## Two equivalent orbitals with overlap

### Premises

**Student:** Two equal levels interact, and one goes down while the other goes up. Why should the upper one rise by more than the lower one falls? What has to be assumed to get that?

**Lecturer:** Three premises give the levels, and a sign condition that we shall find on the way gives the direction of the asymmetry.

1. An electron is described by a fixed one-electron Hamiltonian $\hat h$, which is real and Hermitian.
2. Its wavefunction is sought among the combinations $\psi=c_1\phi_1+c_2\phi_2$ of two real, normalised, linearly independent orbitals. The levels of the model are the stationary values of the energy expectation within this set, as in the Rayleigh–Ritz method.
3. The two orbitals are equivalent, in the sense that they have the same energy expectation.

Three real numbers then describe the problem:

$$\alpha=\langle\phi_1|\hat h|\phi_1\rangle=\langle\phi_2|\hat h|\phi_2\rangle,\qquad \beta=\langle\phi_1|\hat h|\phi_2\rangle,\qquad S=\langle\phi_1|\phi_2\rangle .$$

Because the operator is Hermitian and everything is real, exchanging the indices leaves $\beta$ and $S$ unchanged. The overall sign of $\phi_2$ is free, and I choose it so that $S\ge 0$. Level shifts will be measured from $\alpha$, the energy of an electron placed in one of the two orbitals under the same Hamiltonian $\hat h$.

**Student:** You have put no upper bound on $S$. Can it reach one?

**Lecturer:** Linear independence excludes that. Neither $\phi_1+\phi_2$ nor $\phi_1-\phi_2$ is the zero function, so both have a positive squared norm:

$$\langle\phi_1\pm\phi_2|\phi_1\pm\phi_2\rangle=1\pm2S+1=2(1\pm S)>0 .$$

Hence $0\le S<1$, and we may divide by $1+S$ and by $1-S$.

### The secular equations

**Student:** The matrix with $\alpha$ on the diagonal and $\beta$ off it has the eigenvalues $\alpha\pm\beta$. Why are those not the levels?

**Lecturer:** They are the stationary values of the energy when the squared norm of $\psi$ is $c_1^2+c_2^2$, and with overlap the norm contains a cross term. Take real coefficients for now. The energy expectation is

$$E(c_1,c_2)=\frac{N}{D}=\frac{\alpha(c_1^2+c_2^2)+2\beta c_1c_2}{c_1^2+c_2^2+2Sc_1c_2},$$

where $N=\langle\psi|\hat h|\psi\rangle$ and $D=\langle\psi|\psi\rangle$. The denominator is positive for any nonzero pair of coefficients, again by linear independence. The quotient rule gives

$$\frac{\partial E}{\partial c_i}=\frac1D\left(\frac{\partial N}{\partial c_i}-E\,\frac{\partial D}{\partial c_i}\right),$$

so $E$ is stationary when the bracket vanishes for both coefficients. For the first one, $\partial N/\partial c_1=2\alpha c_1+2\beta c_2$ and $\partial D/\partial c_1=2c_1+2Sc_2$. The derivatives for the second follow by exchanging the indices. After division by 2 the two conditions read

$$(\alpha-E)\,c_1+(\beta-ES)\,c_2=0,$$

$$(\beta-ES)\,c_1+(\alpha-E)\,c_2=0 .$$

In matrix form these secular equations are the generalised eigenvalue problem

$$\mathbf H\mathbf c=E\,\mathbf S\mathbf c,\qquad \mathbf H=\begin{pmatrix}\alpha&\beta\\ \beta&\alpha\end{pmatrix},\qquad \mathbf S=\begin{pmatrix}1&S\\ S&1\end{pmatrix}.$$

**Student:** Now the unknown energy appears off the diagonal as well. Do we still get two roots?

**Lecturer:** We do, because the coefficient of $E^2$ in the determinant is $1-S^2$, which is not zero. A homogeneous linear system has a nonzero solution if and only if its determinant vanishes, so

$$(\alpha-E)^2-(\beta-ES)^2=0 .$$

This is a difference of two squares, and it factorises into

$$\big[(\alpha+\beta)-E(1+S)\big]\,\big[(\alpha-\beta)-E(1-S)\big]=0 .$$

Setting each factor to zero gives the two levels:

$$\boxed{E_\pm=\frac{\alpha\pm\beta}{1\pm S}}$$

Your values $\alpha\pm\beta$ are the special case $S=0$.

### The orbitals

**Student:** Do you now guess the sum and the difference of the two orbitals from symmetry?

**Lecturer:** The secular equations supply them. Define the abbreviation

$$\gamma=\beta-\alpha S .$$

Inserting the first root into the two brackets of the secular equations gives

$$\alpha-E_+=\frac{\alpha(1+S)-(\alpha+\beta)}{1+S}=-\frac{\gamma}{1+S},$$

$$\beta-E_+S=\frac{\beta(1+S)-(\alpha+\beta)S}{1+S}=\frac{\gamma}{1+S}.$$

Both equations therefore reduce to $\gamma\,(c_2-c_1)=0$. For the second root,

$$\alpha-E_-=\frac{\alpha(1-S)-(\alpha-\beta)}{1-S}=\frac{\gamma}{1-S},$$

$$\beta-E_-S=\frac{\beta(1-S)-(\alpha-\beta)S}{1-S}=\frac{\gamma}{1-S},$$

and both equations reduce to $\gamma\,(c_1+c_2)=0$. For $\gamma\neq0$ we find $c_2=c_1$ at $E_+$ and $c_2=-c_1$ at $E_-$. The normalisation $D=1$ becomes $2c_1^2(1\pm S)=1$, and with $c_1$ chosen positive,

$$\boxed{\psi_\pm=\frac{\phi_1\pm\phi_2}{\sqrt{2(1\pm S)}}}$$

**Student:** You divided by $\gamma$. What happens when it vanishes?

**Lecturer:** Then $\beta=\alpha S$, which means $\mathbf H=\alpha\mathbf S$. Every combination has the energy $\alpha$, and the two levels coincide even if $\beta$ is not zero. From here on I take $\gamma\ne0$.

**Student:** You have shown that the two energies are stationary, and with real coefficients at that. Could a complex combination lie lower?

**Lecturer:** Work out the two cross elements between the solutions:

$$\langle\phi_1+\phi_2|\phi_1-\phi_2\rangle=1-S+S-1=0,$$

$$\langle\phi_1+\phi_2|\hat h|\phi_1-\phi_2\rangle=\alpha-\beta+\beta-\alpha=0 .$$

So $\psi_+$ and $\psi_-$ form an orthonormal basis of our two-dimensional space, and the matrix of $\hat h$ is diagonal in it. Any normalised combination can be written $u\psi_++v\psi_-$ with complex $u$ and $v$ and $|u|^2+|v|^2=1$. Its energy is $|u|^2E_++|v|^2E_-$, a weighted mean of the two levels. One level is therefore the minimum and the other the maximum over all combinations, real or complex.

**Student:** The squared coefficients of $\psi_+$ add up to $1/(1+S)$, which is less than one when there is overlap. Where is the rest of the electron?

**Lecturer:** It is in the cross term of the density,

$$\psi_\pm^2=\frac{\phi_1^2+\phi_2^2\pm2\phi_1\phi_2}{2(1\pm S)} .$$

The first two terms together integrate to $1/(1\pm S)$. The cross term integrates to

$$q_\pm=\pm\frac{S}{1\pm S},$$

which we call the overlap population of the orbital. The two contributions add up to $(1\pm S)/(1\pm S)=1$. In $\psi_-$ the overlap population is negative, and the squared coefficients add up to more than one to compensate.

### The unequal shifts

**Student:** I still see no asymmetry in $(\alpha\pm\beta)/(1\pm S)$. Where is it?

**Lecturer:** It appears when the levels are measured from $\alpha$. We computed both differences while finding the coefficients:

$$\boxed{E_+-\alpha=\frac{\beta-\alpha S}{1+S},\qquad E_--\alpha=-\frac{\beta-\alpha S}{1-S}}$$

The shifts have opposite signs, so one level lies below $\alpha$ and the other above it. Now impose the sign condition

$$\gamma=\beta-\alpha S<0 .$$

The in-phase combination $\psi_+$ is then the lower, bonding orbital, and $\psi_-$ is the upper, antibonding one. The fall of the first and the rise of the second are the positive quantities

$$\Delta_{\rm b}=\alpha-E_+=\frac{|\gamma|}{1+S},\qquad \Delta_{\rm a}=E_--\alpha=\frac{|\gamma|}{1-S}.$$

In their ratio $\gamma$ cancels:

$$\boxed{\frac{\Delta_{\rm a}}{\Delta_{\rm b}}=\frac{1+S}{1-S}}$$

For $0<S<1$ the antibonding level thus rises $(1+S)/(1-S)$ times as much as the bonding level falls, and this factor exceeds one. The gap between the levels is

$$E_--E_+=\Delta_{\rm a}+\Delta_{\rm b}=\frac{2|\gamma|}{1-S^2}.$$

**Student:** That is algebra. Which feature of the two orbitals makes them respond differently to the same interaction?

**Lecturer:** Their normalisation does. The operator $\hat h-\alpha$ has zero diagonal elements in $\phi_1$ and $\phi_2$, and its off-diagonal element is $\beta-\alpha S=\gamma$. Any normalised real combination therefore satisfies

$$E-\alpha=\langle\psi|\hat h-\alpha|\psi\rangle=2c_1c_2\,\gamma .$$

In the sum $\phi_1+\phi_2$ the overlap increases the norm, so the normalised orbital has smaller coefficients, with $2c_1c_2=1/(1+S)$. In the difference the overlap reduces the norm, so the coefficients are larger in magnitude, with $2c_1c_2=-1/(1-S)$. The same coupling is multiplied by a larger weight in the antibonding orbital. Since $q=2c_1c_2S$, the ratio of the shifts is also the ratio $|q_-|/q_+$ of the overlap populations.

### The sign condition and the zero of energy

**Student:** Why state the condition on $\gamma$? Would $\beta<0$ not be enough to put the in-phase combination lower?

**Lecturer:** With overlap the sign of $\beta$ depends on the zero of energy, so it cannot decide the order of the levels. Add a constant $C$ to the Hamiltonian. The matrix elements change to

$$\alpha\to\alpha+C,\qquad \beta\to\beta+CS .$$

For $S>0$ a suitable $C$ gives $\beta$ either sign. The combination $\gamma$ stays the same, because $(\beta+CS)-(\alpha+C)S=\beta-\alpha S$. Both levels move by $C$, while the two shifts, their ratio and the orbitals remain unchanged.

**Student:** And if $\gamma$ is positive?

**Lecturer:** Then $\psi_-$ is the lower orbital and falls by $\gamma/(1-S)$, while $\psi_+$ rises by $\gamma/(1+S)$. The lower level now moves farther than the upper one. The condition $\gamma<0$ is therefore a separate premise, which the first three do not imply.

**Student:** But you chose the sign of $\phi_2$ by hand. Could the opposite choice reverse the conclusion?

**Lecturer:** Replacing $\phi_2$ by $-\phi_2$ reverses the signs of $S$, $\beta$ and $\gamma$ together. In the formula for $E_\pm$ this exchanges the two labels and leaves the pair of energies unchanged. The product $S\gamma$ is also unchanged. Stated without a phase convention, the upper level moves farther when $S\gamma<0$, and it does so by the factor $(1+|S|)/(1-|S|)$.

### The sum of the levels

**Student:** The eigenvalues of a matrix add up to its trace, and the trace of $\mathbf H$ is $2\alpha$. How can unequal shifts be consistent with that?

**Lecturer:** The levels are the eigenvalues of $\mathbf S^{-1}\mathbf H$, as you see by multiplying $\mathbf H\mathbf c=E\,\mathbf S\mathbf c$ by $\mathbf S^{-1}$. That matrix is

$$\mathbf S^{-1}\mathbf H=\frac1{1-S^2}\begin{pmatrix}1&-S\\-S&1\end{pmatrix}\begin{pmatrix}\alpha&\beta\\ \beta&\alpha\end{pmatrix}=\frac1{1-S^2}\begin{pmatrix}\alpha-\beta S&\gamma\\ \gamma&\alpha-\beta S\end{pmatrix}.$$

With $\beta=\gamma+\alpha S$ we have $\alpha-\beta S=\alpha(1-S^2)-S\gamma$, so its trace is

$$E_++E_-=2\alpha-\frac{2S\gamma}{1-S^2}.$$

Adding the two shifts gives the same result, and the trace theorem is satisfied.

**Student:** Then let me orthogonalise the orbitals first. Two equivalent orthonormal orbitals split symmetrically. Does that not make the asymmetry an artefact of the basis?

**Lecturer:** Carry it out with the pair

$$\chi_1=\frac{\psi_++\psi_-}{\sqrt2},\qquad \chi_2=\frac{\psi_+-\psi_-}{\sqrt2}.$$

These functions are orthonormal because $\psi_+$ and $\psi_-$ are, and they reduce to $\phi_1$ and $\phi_2$ at $S=0$. Since $\hat h$ has no element between $\psi_+$ and $\psi_-$, their common diagonal element and their coupling are

$$\alpha'=\frac{E_++E_-}{2}=\alpha-\frac{S\gamma}{1-S^2},\qquad \beta'=\frac{E_+-E_-}{2}=\frac{\gamma}{1-S^2}.$$

The levels are $\alpha'\pm\beta'$, the same two energies as before. They do split symmetrically, but about $\alpha'$, which lies above $\alpha$ when $S\gamma<0$. Orthogonalising has moved the asymmetry into the diagonal element. The ratio $(1+S)/(1-S)$ is a statement about shifts from the energy of the original orbitals $\phi_1$ and $\phi_2$.

### Filling the levels

**Student:** Does the asymmetry affect the energy of several electrons?

**Lecturer:** For that I add the premise that the electrons are independent, each with the Hamiltonian $\hat h$, and obey the Pauli principle. The energy of a configuration is then the sum of the occupied levels, with at most two electrons in each. With occupations $n_+$ and $n_-$, the energy relative to $\alpha$ per electron is

$$\Delta E=n_+(E_+-\alpha)+n_-(E_--\alpha)=\gamma\,\frac{n_+(1-S)-n_-(1+S)}{1-S^2}.$$

For $\gamma<0$ and $0<S<1$ this gives the following cases.

| $(n_+,n_-)$ | $\Delta E$ | Sign |
|---|---|---|
| $(1,0)$ | $\gamma/(1+S)$ | negative |
| $(2,0)$ | $2\gamma/(1+S)$ | negative |
| $(1,1)$ | $-2S\gamma/(1-S^2)$ | positive |
| $(2,1)$ | $\gamma(1-3S)/(1-S^2)$ | negative for $S<1/3$, positive for $S>1/3$ |
| $(2,2)$ | $-4S\gamma/(1-S^2)$ | positive |

One antibonding electron more than cancels one bonding electron. At $S=1/3$ the ratio of the shifts equals 2, and one antibonding electron cancels two bonding electrons.

**Student:** With four electrons both $\phi_1$ and $\phi_2$ are full, and there is nothing left to mix. Why is the energy not $4\alpha$?

**Lecturer:** Under a nonsingular linear transformation of its orbitals, a Slater determinant changes by a constant factor. The normalised four-electron state is thus the same whether you build it from the $\phi$, the $\chi$ or the $\psi$ pair. The rule that its energy is the sum of the diagonal elements of $\hat h$ holds for orthonormal orbitals, so we apply it to the $\chi$ pair. The result is $4\alpha'$, which exceeds $4\alpha$ by the last entry of the table.

### The π system of ethylene

**Student:** Ethylene has more than two valence orbitals. What entitles you to keep two of them?

**Lecturer:** Take a planar model of the molecule in the $yz$ plane, with the carbon atoms at $z=\pm R/2$ on the $z$ axis. Its basis consists of 1s on each hydrogen and 2s and 2p on each carbon, and its Hamiltonian is taken to be invariant under the reflections $x\to-x$ and $z\to-z$. The two carbon $2p_x$ orbitals are odd under the first reflection, and all the other basis functions are even. Overlap and Hamiltonian elements between an odd and an even function vanish, because their integrands are odd. The two $2p_x$ orbitals therefore form a block of their own. The second reflection exchanges them, which makes them equivalent, so $\psi_+$ is the π orbital and $\psi_-$ is the π* orbital.

**Student:** The ratio hangs on $S$. Where does its value come from?

**Lecturer:** We calculate it from normalised Slater orbitals,

$$\phi_i=\sqrt{\frac{k^5}{\pi}}\;x\,e^{-kr_i},\qquad k=\frac{\zeta}{a_0},$$

where $r_i$ is the distance from carbon $i$, $\zeta$ is the orbital exponent and $a_0$ is the Bohr radius. Use the prolate spheroidal coordinates $\mu=(r_1+r_2)/R$, from 1 to infinity, and $\nu=(r_1-r_2)/R$, from $-1$ to 1, with the azimuth $\varphi$ about the bond. In these coordinates

$$x^2=\frac{R^2}{4}(\mu^2-1)(1-\nu^2)\cos^2\varphi,\qquad dV=\frac{R^3}{8}(\mu^2-\nu^2)\,d\mu\,d\nu\,d\varphi .$$

The two exponentials multiply to $e^{-p\mu}$ with $p=\zeta R/a_0$, and the integral of $\cos^2\varphi$ is $\pi$. Hence

$$S=\frac{p^5}{32}\int_1^\infty d\mu\,(\mu^2-1)\,e^{-p\mu}\int_{-1}^{1}d\nu\,(1-\nu^2)(\mu^2-\nu^2).$$

The inner integral equals $\tfrac{4}{15}(5\mu^2-1)$. The substitution $\mu=1+t$ then gives

$$S=\frac{p^5e^{-p}}{120}\int_0^\infty\left(5t^4+20t^3+24t^2+8t\right)e^{-pt}\,dt .$$

Applying $\int_0^\infty t^ne^{-pt}\,dt=n!/p^{n+1}$ to each term, we obtain

$$S=e^{-p}\left(1+p+\frac{2p^2}{5}+\frac{p^3}{15}\right).$$

This is positive, in agreement with our phase convention.

**Student:** You still need $\beta$, and you still owe me the sign of $\gamma$.

**Lecturer:** The extended Hückel model treats $\alpha$ as a fixed parameter of the carbon 2p orbital and postulates the Wolfsberg–Helmholz rule, $H_{ij}=\tfrac12KS_{ij}(H_{ii}+H_{jj})$ for $i\ne j$, with a constant $K$. For our two orbitals it gives

$$\beta=KS\alpha,\qquad \gamma=(K-1)S\alpha,\qquad E_\pm=\alpha\,\frac{1\pm KS}{1\pm S}.$$

With $\alpha<0$ and $K>1$ the coupling $\gamma$ is negative, so the sign condition is met.

**Student:** That rule changes $\beta$ by $KSC$ when $\alpha$ changes by $C$, whereas you derived a change of $SC$. Is that not a contradiction?

**Lecturer:** It shows that the rule with a given $K\neq1$ has to be tied to one zero of energy. We take as that zero an electron at rest far from the molecule. After $\beta$ has been fixed there, a change of zero follows the transformation derived earlier. Both shifts are proportional to $(K-1)|\alpha|$, so their sizes depend on $K$ and $\alpha$, while their ratio is fixed by $p$ through the overlap.

### Numerical illustration

**Student:** How large is the asymmetry for this π bond?

**Lecturer:** Take as assumed parameters of the model $\alpha$ = −11.4 eV, $\zeta$ = 1.625, $K$ = 1.75 and a carbon–carbon distance $R$ = 1.35 Å, so that the results are those of the model. They give $p$ = 4.146 and $S$ = 0.2655. The Wolfsberg–Helmholz rule then yields $\beta$ = -5.297 eV and $\gamma$ = -2.270 eV. The two orbitals follow from the boxed formulas.

| Orbital | Magnitude of each coefficient | Overlap population | Energy (eV) | Shift from $\alpha$ (eV) |
|---|---|---|---|---|
| π | 0.629 | 0.210 | -13.194 | -1.794 |
| π* | 0.825 | -0.362 | -8.309 | +3.091 |

The gap is 4.885 eV, and its midpoint $\alpha'$ lies 0.649 eV above $\alpha$. With both electrons in π, the energy relative to $2\alpha$ is -3.588 eV.

**Student:** So moving one of the two electrons from π to π* does more than cancel that stabilisation?

**Lecturer:** It leaves the pair 1.297 eV above $2\alpha$. The π level falls by 1.794 eV and the π* level rises by 3.091 eV, which is $(1+S)/(1-S)$ = 1.72 times as much.

The plot below follows the two levels and their midpoint $\alpha'$ as the distance $R$ is varied, with $\alpha$ = −11.4 eV, $\zeta$ = 1.625 and $K$ = 1.75 held fixed and our value $R$ = 1.35 Å marked. At large distances the overlap is small, and the levels split almost symmetrically about $\alpha$. As the atoms approach and $S$ grows, π* rises ever more than π falls, so the midpoint climbs away from $\alpha$.

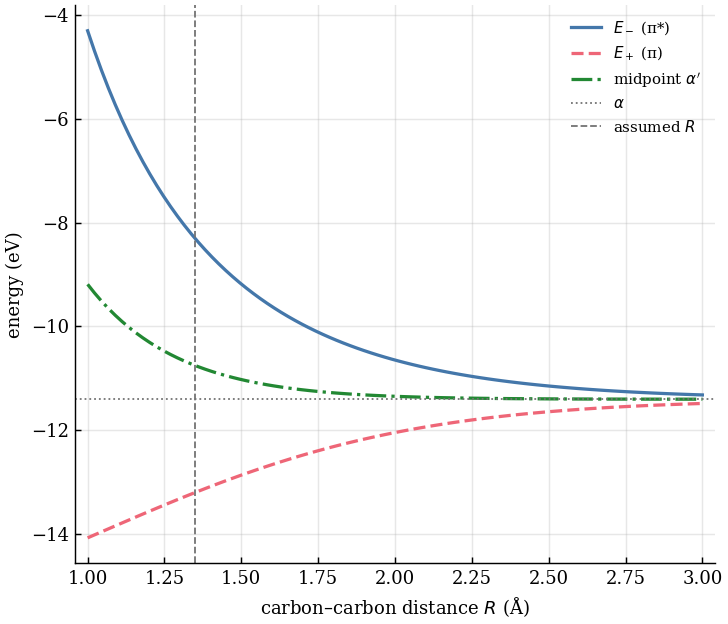

